# Detrapping: time-temperature scaling

Charge trapped during cycling leaves by thermal emission at rate $\nu e^{-E/kT}$, where $E>0$ is trap depth. Premises: $\nu$ and $E$ are independent of temperature, $T$ is constant during each test, nothing is retrapped, and both tests start with the same occupied spectrum $g(E)$.

## Broad-spectrum result

Define $E_d=kT\ln(\nu t)$ and $G(E)=\int_E^\infty g\,dE'$. The remaining charge is

$$Q=\int g(E)\,\exp\!\left[-e^{-(E-E_d)/kT}\right]dE .$$

Integrate by parts and set $x=(E-E_d)/kT$:

$$Q=\int G(E_d+kTx)\,e^{-x-e^{-x}}dx .$$

The weight has unit area and mean $\gamma$ (Euler's constant). If $g$ varies slowly over $kT$ around $E_d$,

$$Q\simeq G(E_d)-\gamma kT\,g(E_d)\simeq G(E_d+\gamma kT).$$

At leading order $Q$ depends on $t$ and $T$ through $E_d$ alone. Where $g>0$, equal recovery therefore requires $T_1\ln(\nu t_1)=T_2\ln(\nu t_2)$. The first correction replaces each $\ln(\nu t)$ by $\ln(\nu t)+\gamma$.

## Dimensionless groups and regimes

Take a uniform spectrum from $E_{lo}$ to $E_{hi}=E_{lo}+W$. The five quantities $t,\nu,kT,E_{lo},W$ contain two dimensions, time and energy, so three groups remain: $\nu t$, $E_{lo}/kT$ and $w=W/kT$. With $u_{lo,hi}=\nu t\,e^{-E_{lo,hi}/kT}$, the remaining fraction is

$$f=\frac{E_1(u_{hi})-E_1(u_{lo})}{w},\qquad E_1(u)=\int_u^\infty\frac{e^{-s}}{s}ds .$$

Use $E_1\simeq-\gamma-\ln u+u$ for small $u$ and $E_1\simeq e^{-u}(1-1/u)/u$ for large $u$:

| Regime | $f$ with leading correction |
|---|---|
| early, $u_{lo}\ll1$ | $1-(u_{lo}-u_{hi})/w$ |
| logarithmic, $u_{hi}\ll1\ll u_{lo}$ | $(E_{hi}-E_d)/W-\gamma/w$ |
| late, $u_{hi}\gg1$, $w\gg1$ | $e^{-u_{hi}}(1-1/u_{hi})/(w\,u_{hi})$ |

The crossovers are $u_{lo}=1$ and $u_{hi}=1$:

- **Time:** $t=e^{E/kT}/\nu$, with $E=E_{lo}$ or $E_{hi}$.
- **Attempt rate:** $\nu=e^{E/kT}/t$, because $\nu$ enters only as $\nu t$.
- **Temperature:** $T=E/[k\ln(\nu t)]$, for $\nu t>1$.

**Width.** For $w\ll1$, expand about the central depth $E_0$, with $u_0=\nu t\,e^{-E_0/kT}$. The mean square of $(E-E_0)/kT$ is $w^2/12$, so

$$f\simeq e^{-u_0}\left[1+\frac{w^2}{24}u_0(u_0-1)\right].$$

Equal recovery then means equal $u_0$, which is Arrhenius scaling with energy $E_0$. The two expansion parameters, $w$ and $1/w$, meet at $W=kT$.

## Bake against storage

With $\delta=T_1/T_2-1$ and $\Lambda=\ln(\nu t_1)+\gamma$, the corrected rule gives

$$\frac{t_2}{t_1}=e^{\delta\Lambda}.$$

For $\delta\Lambda\ll1$ this is $1+\delta\Lambda+(\delta\Lambda)^2/2$. The crossover to strong acceleration is $T_1-T_2=T_2/\Lambda$.

Consider a model NAND cell baked for 10⁵ s at $T_1=$ 358 K and stored at $T_2=$ 313 K. Assumed parameters are $\nu=$ 10¹² s⁻¹, $E_{lo}=$ 0.8 eV and $E_{hi}=$ 1.8 eV.

| Crossover | Bake | Storage |
|---|---|---|
| $u_{lo}=1$ | 0.183 s | 7.61 s |
| $u_{hi}=1$ | 2.19 × 10¹³ s | 9.61 × 10¹⁶ s |
| $W=kT$ | 30.9 meV | 27.0 meV |

- The bake reaches $E_d=$ 1.21 eV and leaves $f=$ 0.575.
- The leading rule gives $t_2/t_1=$ 278. The $\gamma$ correction multiplies this by 1.09, giving 302, or 350 days of storage.
- Both tests lie in the logarithmic regime.
- The temperature difference of 45 K exceeds the strong-acceleration crossover, 7.88 K.
- At fixed $t_1$, a tenfold larger $\nu$ multiplies $t_2/t_1$ by $10^\delta=$ 1.39. A tenfold longer bake does the same, so the acceleration factor must be quoted with its bake time.

Between its rounded ends each curve is nearly straight in $\log t$, and it falls less steeply in storage than in the bake. Plotted is the remaining fraction $f$ from the full $E_1$ expression at $T_1=$ 358 K and $T_2=$ 313 K, with $\nu=$ 10¹² s⁻¹, $E_{lo}=$ 0.8 eV and $E_{hi}=$ 1.8 eV held fixed. The level $f=$ 0.575 is reached at $t_1$ in the bake and at $t_2$ in storage, a factor of 302 later.

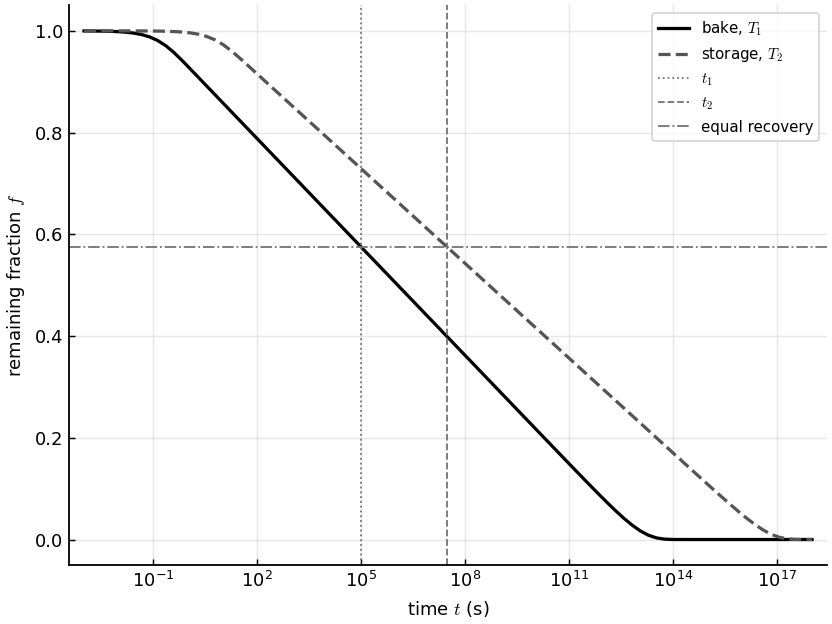

